\subsection*{Question: how many bracketed exposures does my welding camera need?}

I am planning a silicon image sensor for a welding monitor. The scene spans 140 dB in flux, where a flux ratio $D$ counts as $20\log_{10}D$ decibels. The pixel is linear up to a full well of $W=30000$ electrons, which I take as exact. Every flux in the range must be recorded with a signal-to-noise ratio of at least $s=10$ in at least one exposure of the bracket.

I know neither the gain nor the read noise. What I have is 1000 independent reads of one pixel in the dark and 1000 under steady light, all at the same short exposure time. The values are made up for this exercise and rounded as data are; DN is one step of the digital output.

\begin{center}
\begin{tabular}{lcc}
 & mean (DN) & sample variance (DN$^2$)\\
\hline
dark & 64.1 & 2.31\\
light & 2063 & 489
\end{tabular}
\end{center}

What are the gain and the read noise, how many exposures follow, and could errors in the data change that number?

\subsection*{Answer}

\textbf{Model.} Let a pixel collect $N$ photoelectrons on average, with Poisson statistics. Independent read noise of standard deviation $r$ electrons is added, the same at every signal level and exposure time. The gain is $g$ DN per electron, dark charge is neglected, and the offset is known when the signal is evaluated. The read noise includes the noise of the converter.

\textbf{Gain and read noise.} Call the dark and light variances $v_0$ and $v_1$, and the difference of the two means $m$. The model gives
\begin{equation}
m=gN,\qquad v_0=g^2r^2,\qquad v_1=g^2(N+r^2).
\end{equation}
Subtracting the variances leaves $v_1-v_0=g^2N=gm$, so
\begin{equation}
g=\frac{v_1-v_0}{m},\qquad r=\frac{\sqrt{v_0}}{g}=\frac{m\sqrt{v_0}}{v_1-v_0}.
\end{equation}
With $m=1998.9$ DN, your data yield $g=0.243$ DN per electron and $r=6.24$ electrons.

\textbf{Errors of these two.} I treat the reads as Gaussian and count their sampling errors. A sample variance $v$ from $k$ reads then has standard error $v\sqrt{2/(k-1)}$ and is independent of the sample mean. The variance of $m$ is $(v_0+v_1)/k$. To first order,
\begin{equation}
\frac{dr}{r}=\frac{dm}{m}+\frac{v_1+v_0}{2v_0(v_1-v_0)}\,dv_0-\frac{dv_1}{v_1-v_0}.
\end{equation}
The three errors are independent, so their squares add:
\begin{equation}
\left(\frac{\sigma_r}{r}\right)^2=\frac{2}{k-1}\,\frac{(v_0+v_1)^2/4+v_1^2}{(v_1-v_0)^2}+\frac{v_0+v_1}{k\,m^2}.
\end{equation}
The same steps for $g$ give
\begin{equation}
\left(\frac{\sigma_g}{g}\right)^2=\frac{2}{k-1}\,\frac{v_0^2+v_1^2}{(v_1-v_0)^2}+\frac{v_0+v_1}{k\,m^2}.
\end{equation}
Hence $\sigma_r=0.31$ electrons and $\sigma_g=0.011$ DN per electron.

\textbf{Flux span of one exposure.} The signal-to-noise ratio $N/\sqrt{N+r^2}$ rises with $N$. It reaches $s$ where $N^2-s^2N-s^2r^2=0$, whose positive root is
\begin{equation}
N_s=\frac{s^2}{2}\left(1+\sqrt{1+\frac{4r^2}{s^2}}\right).
\end{equation}
Let $\phi$ be the flux in photoelectrons per second. An exposure of duration $t$ serves $N_s/t\le\phi\le W/t$, a span of ratio $R=W/N_s$. Here $N_s=130$ electrons and $R=231$.

\textbf{Number of exposures.} On a logarithmic flux axis each exposure covers a length $\ln R$, so $n$ of them cover at most $n\ln R$. Covering $D$ therefore requires
\begin{equation}
n\ge x,\qquad x=\frac{\ln D}{\ln R}.
\end{equation}
The next whole number suffices. Take the longest exposure as $N_s/\phi_{\min}$ and shorten each following one by the factor $D^{1/n}$. Since $D^{1/n}\le R$, neighbouring spans meet or overlap, and the last one reaches $D\phi_{\min}$. This assumes that the flux at the pixel stays constant during the bracket.

For your camera $D=10^{140/20}$ and $x=2.96$, so $n=3$, with successive exposure times in the ratio 215.

\textbf{Can the data errors change $n$?} Differentiating the quadratic for $N_s$ gives $dN_s/dr=2s^2r/(2N_s-s^2)$, and therefore
\begin{equation}
\sigma_x=\frac{x}{\ln R}\,\frac{1}{N_s}\,\frac{2s^2r}{2N_s-s^2}\,\sigma_r=0.010.
\end{equation}
The distance from $x$ to 3 is 0.038, which is larger than this error.

The limit can also be put on the read noise itself. Three exposures suffice as long as $N_s\le N_c=WD^{-1/3}$. Solving the quadratic for $r$ at $N_s=N_c$ gives
\begin{equation}
r_c=\sqrt{\frac{N_c^2}{s^2}-N_c}=7.39\ \text{electrons}.
\end{equation}
Your inferred $r$ lies 3.7 standard errors below $r_c$. Above $r_c$ a fourth exposure would be needed.

In the other direction, a quieter pixel cannot save an exposure. Even at $r=0$ the signal must reach $N_s=s^2$, which gives $x=2.83$, still above 2.

How far can the read noise move before the number of exposures changes? The plot shows $x$ against $r$ for your scene of 140 dB, with the full well of 30000 electrons and the required signal-to-noise ratio of 10 held fixed. The curve stays below 3 throughout the range $r\pm3\sigma_r$ and crosses it only at $r_c=7.39$ electrons.

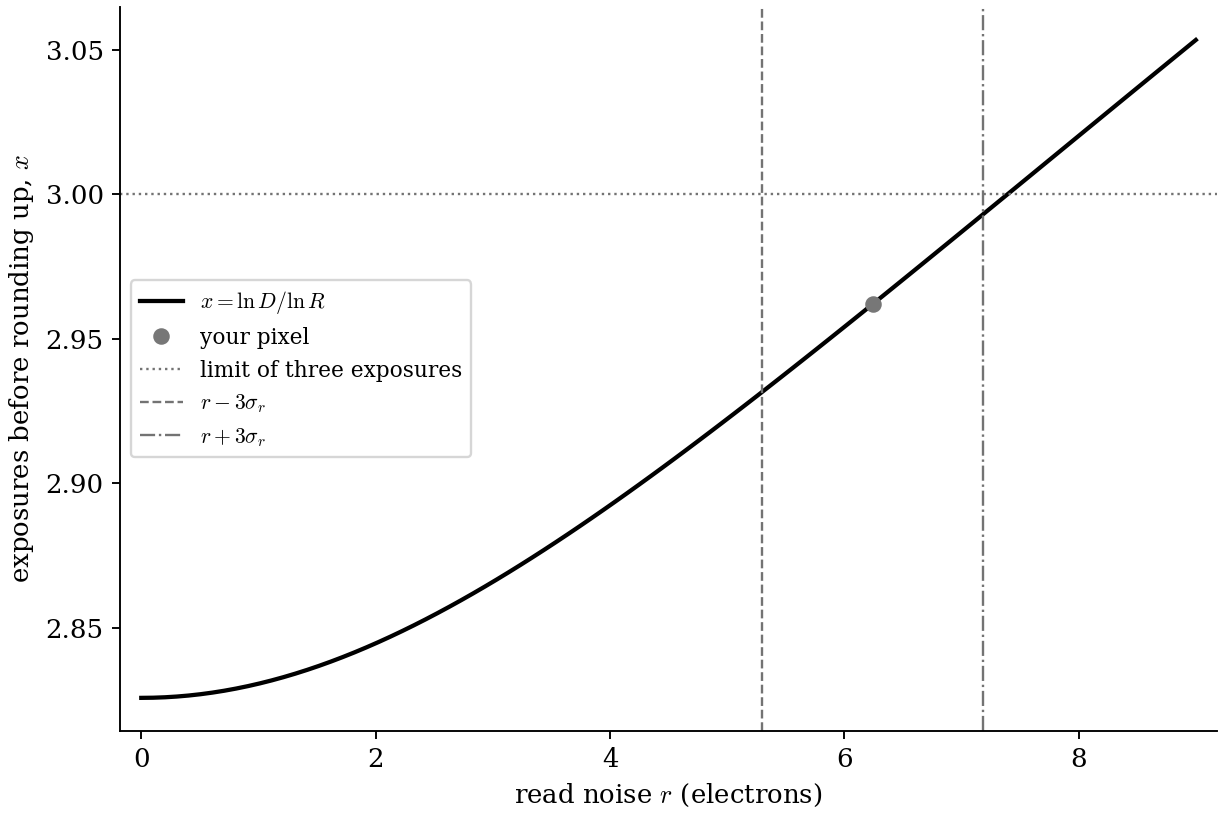

\textbf{Result:} $g=0.243\pm0.011$ DN per electron, $r=6.24\pm0.31$ electrons, and 3 exposures. That number holds throughout the range $r\pm3\sigma_r$.